# Pinning and unpinning: how the switchable fraction settles

A ferroelectric capacitor is cycled with voltage pulses. Each cycle can pin some free domains and free some pinned ones. The aim is to derive the switchable fraction after any number of cycles from the two probabilities for these events. At each **Predict** prompt, write down your answer before reading on.

## 1. Premises and conventions

**The cycle.** One cycle consists of a positive pulse followed by a negative pulse, both of the same fixed amplitude $V$. The number $N=0,1,2,\dots$ counts completed cycles.

**The domains.** The film is divided into domains labelled $i$. If every domain were free, a pulse would change the film's polarisation by $2P_s$ in magnitude, and domain $i$ would supply a share $w_i$ of that change. The shares are fixed, with $w_i>0$ and

$$\sum_i w_i = 1 .$$

**Two states.** After $N$ cycles each domain is either free or pinned. A free domain reverses completely during each pulse. A pinned domain does not reverse. All domains, pinned ones included, start with their polarisation in the negative direction.

**The transitions.** Pinning and freeing take place at the end of a cycle, after the negative pulse. Each domain then makes at most one transition:

- a free domain becomes pinned with probability $a$, and otherwise stays free;
- a pinned domain becomes free with probability $b$, and otherwise stays pinned.

The probabilities depend on the domain's present state alone. They are the same for all domains and all cycles, with $0<a<1$ and $0<b<1$.

**The quantity sought.** Let $p_i(N)$ be the probability that domain $i$ is free after $N$ cycles. The switchable fraction is the expected share of polarisation that can reverse:

$$f(N)=\sum_i w_i\,p_i(N).$$

Since the shares add up to 1 and each $p_i$ lies between 0 and 1, so does $f$.

## 2. The balance over one cycle

**Predict.** A domain is free after cycle $N+1$. In which two ways can it have got there?

Either it was free after cycle $N$ and escaped pinning, or it was pinned after cycle $N$ and was freed. These cases exclude each other, so their probabilities add:

$$p_i(N+1)=(1-a)\,p_i(N)+b\,[1-p_i(N)].$$

Multiply by $w_i$ and sum over all domains. Because $a$ and $b$ are common to all domains, they come out of the sum. With $\sum_i w_i=1$ this gives

$$f(N+1)=(1-a)f(N)+b\,[1-f(N)].$$

The domains need not be independent of one another for this step, because the expected value of a sum is the sum of the expected values.

Now collect the terms in $f(N)$:

$$f(N+1)=b+\lambda f(N),\qquad \lambda=1-a-b .$$

The number $\lambda$ carries the effect of both processes. Pinning removes $a f(N)$ from the free share, and freeing adds $b[1-f(N)]$. The second term contains $-bf(N)$, which is why $b$ appears in $\lambda$ with the same sign as $a$.

## 3. Repeating the balance

**Predict.** Insert the balance into itself once. What multiplies $f(0)$ in $f(2)$, and what is left over?

The first two cycles give

$$f(1)=b+\lambda f(0),$$

$$f(2)=b+\lambda[b+\lambda f(0)]=b(1+\lambda)+\lambda^2 f(0).$$

Each further cycle multiplies what is already there by $\lambda$ and adds a new $b$. This suggests, for $N\ge 1$,

$$f(N)=\lambda^N f(0)+b\sum_{k=0}^{N-1}\lambda^k .$$

Induction proves it. The formula holds for $N=1$. If it holds for some $N$, the balance gives

$$f(N+1)=b+\lambda^{N+1}f(0)+b\sum_{k=0}^{N-1}\lambda^{k+1}
=\lambda^{N+1}f(0)+b\sum_{k=0}^{N}\lambda^k ,$$

which is the same formula with $N+1$ in place of $N$.

The two parts have separate meanings. The first is what remains of the initial condition. The second collects the constant term $b$ from each cycle, multiplied by $\lambda$ once for every cycle that has passed since.

## 4. Summing the series

Call the sum $S_N=\sum_{k=0}^{N-1}\lambda^k$.

**Predict.** Which terms survive in $S_N-\lambda S_N$?

All intermediate powers cancel, leaving the first term of $S_N$ and the last term of $\lambda S_N$:

$$(1-\lambda)S_N=1-\lambda^N .$$

Here $1-\lambda=a+b$, which is positive, so division is allowed:

$$S_N=\frac{1-\lambda^N}{a+b}.$$

Put this into the result of the previous section:

$$f(N)=\lambda^N f(0)+\frac{b}{a+b}\left(1-\lambda^N\right).$$

Collecting the terms with $\lambda^N$ gives the result:

$$\boxed{\,f(N)=\frac{b}{a+b}+\left[f(0)-\frac{b}{a+b}\right](1-a-b)^N\,}$$

At $N=0$ the power equals 1 and the right-hand side reduces to $f(0)$, so the formula covers the starting point too.

## 5. The plateau

**Predict.** Does the film end up fully pinned when $a$ is larger than $b$?

From $0<a<1$ and $0<b<1$ follows $0<a+b<2$, hence $-1<\lambda<1$. The power $\lambda^N$ therefore tends to zero, and

$$f_\infty=\lim_{N\to\infty}f(N)=\frac{b}{a+b}.$$

This is positive for every positive $b$. The film keeps a switchable share even when pinning is the more probable event.

The same value follows from a balance of flows. At a steady fraction $f_\infty$, the share pinned in a cycle equals the share freed:

$$a f_\infty=b(1-f_\infty).$$

Solving for $f_\infty$ returns $b/(a+b)$. Individual domains still change state on the plateau, while the expected total does not change.

The plateau depends on the ratio of the probabilities. Multiplying $a$ and $b$ by a common factor, with both kept inside their allowed range, leaves $f_\infty$ unchanged. A factor other than 1 does change $\lambda$.

## 6. Direction and pace

Subtract $f_\infty$ from both sides of the one-cycle balance. Since $f_\infty=b+\lambda f_\infty$, the constant cancels:

$$f(N+1)-f_\infty=\lambda\,[f(N)-f_\infty].$$

Every cycle multiplies the distance from the plateau by $\lambda$.

**Predict.** What does the curve do when $a+b$ is smaller than 1, equal to 1, or larger than 1?

- For $a+b<1$, $\lambda$ is positive. The distance keeps its sign and shrinks, so $f$ approaches the plateau from one side.
- For $a+b=1$, $\lambda$ is zero. The plateau is reached after one cycle.
- For $a+b>1$, $\lambda$ is negative. Unless it starts on the plateau, $f$ lands on alternate sides of it, at shrinking distance.

The loss in the first cycle tells whether the film fatigues at all:

$$f(0)-f(1)=a f(0)-b\,[1-f(0)]=(a+b)\,[f(0)-f_\infty].$$

If $f(0)>f_\infty$, the first cycle lowers the switchable fraction. If $f(0)<f_\infty$, the first cycle raises it. One balance thus describes both a loss and a gain of switchable polarisation, and the starting value decides between them.

## 7. How many cycles to a chosen level?

Take $a+b<1$ and $f(0)>f_\infty$, and choose a level $f_t$ with $f_\infty<f_t<f(0)$. The requirement $f(N)\le f_t$ becomes

$$\lambda^N\le\frac{f_t-f_\infty}{f(0)-f_\infty}.$$

**Predict.** What happens to the inequality when you take logarithms and divide by $\ln\lambda$?

Both sides are positive, so the logarithm preserves the order. Because $0<\lambda<1$, however, $\ln\lambda$ is negative, and dividing by it reverses the inequality:

$$N\ge N_t,\qquad
N_t=\frac{\ln\!\left(\dfrac{f_t-f_\infty}{f(0)-f_\infty}\right)}{\ln(1-a-b)} .$$

The level is first met at the smallest whole number not below $N_t$. A level at or below $f_\infty$ is not reached after any finite number of cycles, because the distance from the plateau stays positive.

Halving the initial distance from the plateau corresponds to a ratio of $1/2$:

$$N_{1/2}=\frac{\ln(1/2)}{\ln(1-a-b)} .$$

This number does not contain $f(0)$. Each further interval of $N_{1/2}$ cycles halves the remaining distance again.

## 8. Recovering the two probabilities

Suppose $f$ is known at the start, after $n$ cycles and after $2n$ cycles, with $n\ge1$, $a+b<1$ and $f(0)\ne f_\infty$. Define the successive losses

$$d_1=f(0)-f(n),\qquad d_2=f(n)-f(2n).$$

**Predict.** What is the ratio $d_2/d_1$?

The boxed result gives

$$d_1=[f(0)-f_\infty](1-\lambda^n),\qquad d_2=\lambda^n d_1 ,$$

so the ratio is $\lambda^n$. Solving the first relation for the plateau gives

$$f_\infty=f(0)-\frac{d_1}{1-d_2/d_1}=f(0)-\frac{d_1^2}{d_1-d_2}.$$

With $\lambda=(d_2/d_1)^{1/n}$, the probabilities follow from $a+b=1-\lambda$ and $b=(a+b)f_\infty$:

$$a=(1-\lambda)(1-f_\infty),\qquad b=(1-\lambda)f_\infty .$$

The plateau alone fixes the ratio $b/a$. The pace supplies the second relation needed to separate the two.

## 9. What the single-transition premise does

Change one premise: let pinning act first, and let freeing then act on every pinned domain, including those pinned a moment earlier.

**Predict.** Will this raise or lower the plateau?

After pinning, the free share is $(1-a)f(N)$. Freeing then adds the fraction $b$ of the remainder:

$$f(N+1)=(1-a)f(N)+b\,[1-(1-a)f(N)]=b+(1-a)(1-b)f(N).$$

Setting $f(N+1)=f(N)$ gives the plateau

$$\frac{b}{a+b-ab}.$$

Its denominator is smaller than $a+b$ by $ab$, so the plateau is higher. The boxed result therefore belongs to the premise that a domain makes at most one transition per cycle.

## 10. Numerical illustration

Consider a model capacitor with a Pb(Zr,Ti)O₃ film between Pt electrodes, driven at an amplitude of 3 V. The premises of section 1 apply. The following values are assumed parameters of the model:

- pinning probability $a$ = 3 × 10⁻⁸ per cycle;
- freeing probability $b$ = 10⁻⁸ per cycle;
- initial switchable fraction $f(0)$ = 0.95;
- polarisation of the fully free film $P_s$ = 0.2 C/m².

The results below are those of this model.

**Where the voltage enters.** The probabilities are taken as constant at the fixed amplitude. The voltage also sets the work done by the source in reversing the polarisation. Assume that the full amplitude lies across the film throughout each reversal. A positive pulse moves the switching charge $2P_sf(N)$ per electrode area at voltage $V$. The negative pulse moves the opposite charge at voltage $-V$. Both contributions to the work are positive, so the expected work per area in the cycle after the $N$th is

$$W(N)=4P_sVf(N).$$

This counts the charge due to polarisation reversal.

**Predict.** Pinning is the more probable event here. What fraction remains switchable in the long run?

The plateau is $f_\infty=b/(a+b)$ = 0.250. It lies below $f(0)$, so the model capacitor fatigues. The boxed formula gives:

| Completed cycles $N$ | $f(N)$ | $2P_sf(N)$ in C/m² | $W(N)$ in J/m² |
|---|---|---|---|
| 0 | 0.95 | 0.380 | 2.28 |
| 10⁶ | 0.923 | 0.369 | 2.21 |
| 10⁷ | 0.719 | 0.288 | 1.73 |
| 10⁸ | 0.263 | 0.105 | 0.631 |
| $N\to\infty$ | 0.250 | 0.100 | 0.600 |

The distance from the plateau halves every $N_{1/2}$ = 1.73 × 10⁷ cycles. For a chosen level $f_t$ = 0.5, section 7 gives $N_t$ = 2.57 × 10⁷ cycles. From the first whole cycle number at or above this threshold, the expected switchable fraction is no greater than the chosen level, and it continues to fall towards 0.250.

The switchable fraction $f(N)$ is plotted against the number of completed cycles, with $a$ = 3 × 10⁻⁸ and $b$ = 10⁻⁸ per cycle held fixed, for the model capacitor with $f(0)$ = 0.95 and for a film that starts fully pinned, $f(0)=0$. The first curve falls and the second rises, and both level off at the same plateau $f_\infty$ = 0.250.

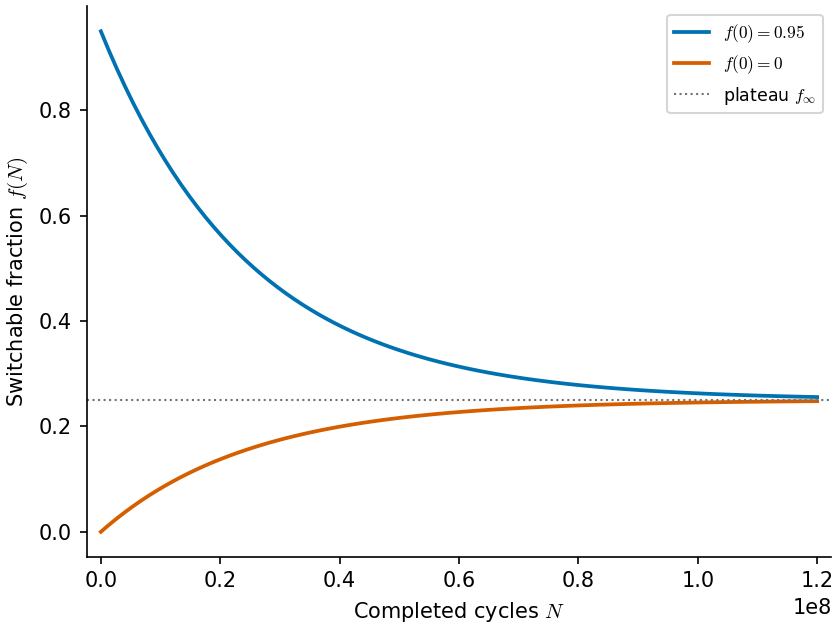

